# Ramp time for the field step in MgO

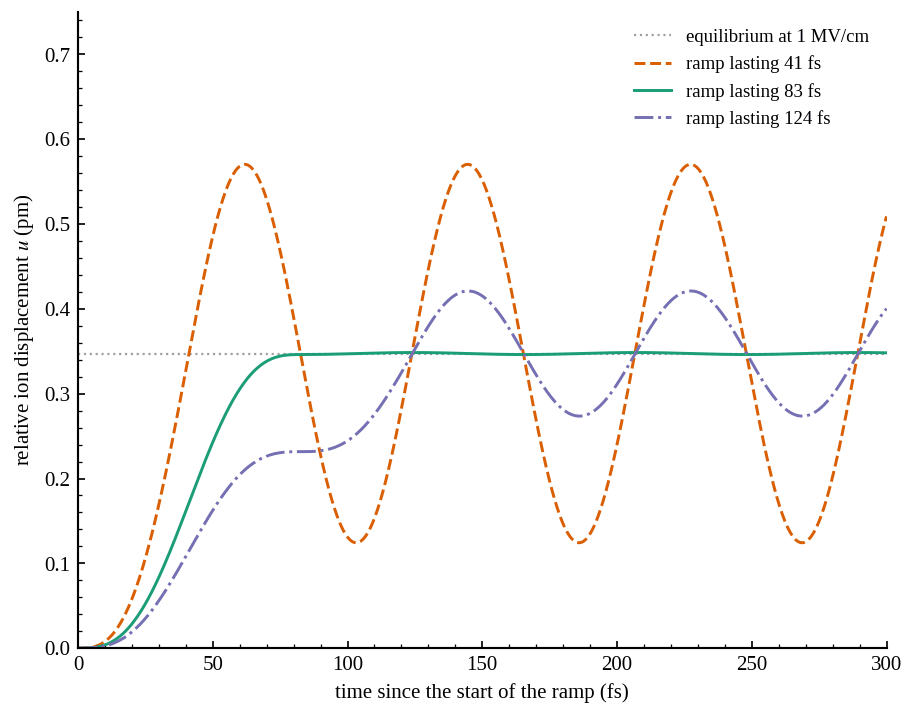

Hi Nandini,

Set the linear ramp to 83 fs, the solid curve. You wanted the ions standing still at their new positions as soon as the field reaches 1 MV/cm, and of the three settings drawn only this one does that. Slowing down to 124 fs would make things worse.

The dash-dotted curve shows why. Find the flat shelf on its way up. The field is still rising there, yet the ions have briefly stopped. Under a steadily rising field their velocity varies as $1-\cos\omega t$, with $\omega$ the angular frequency of the transverse optical phonon, so it returns to zero after each full period. Now compare the height of the shelf with the dotted line: the fraction is the same as the fraction of the ramp completed by then. The ions are therefore at rest and exactly where the field of that moment would hold them. If the ramp ends at such a moment, nothing is left to oscillate.

You can check the period on the dashed curve, from crest to crest. That spacing is your ramp time.

How accurate must the ramp be? Close to a whole number of periods, the leftover amplitude, as a fraction of the equilibrium displacement, is roughly the timing error divided by the ramp time. An error of 4 fs gives $4/83\approx5\%$. If your pulse shaper can't hold that, use two periods, about 165 fs, where the same 4 fs costs only about 2.4%. The longer ramp won't protect you from a wrong phonon frequency, though: a 5% error there leaves about 5% ringing with either choice. So measure the frequency of your own crystal first. The curves use a transverse phonon energy of 50 meV, a rough value for MgO.

Two conditions come with the number:

- **The ramp must describe the macroscopic field inside the crystal.** If your setup controls the surface charge instead, with the field normal to the film, the ions oscillate at the longitudinal frequency. The period is then about 46 fs, and that becomes the ramp time.
- **The model is a harmonic oscillator without damping.** In a real crystal the ringing of the dashed and dash-dotted curves would die away, so if you can afford to wait, the choice of ramp matters less.

If you start measuring right after the ramp, go with 83 fs.

Best,
Tomasz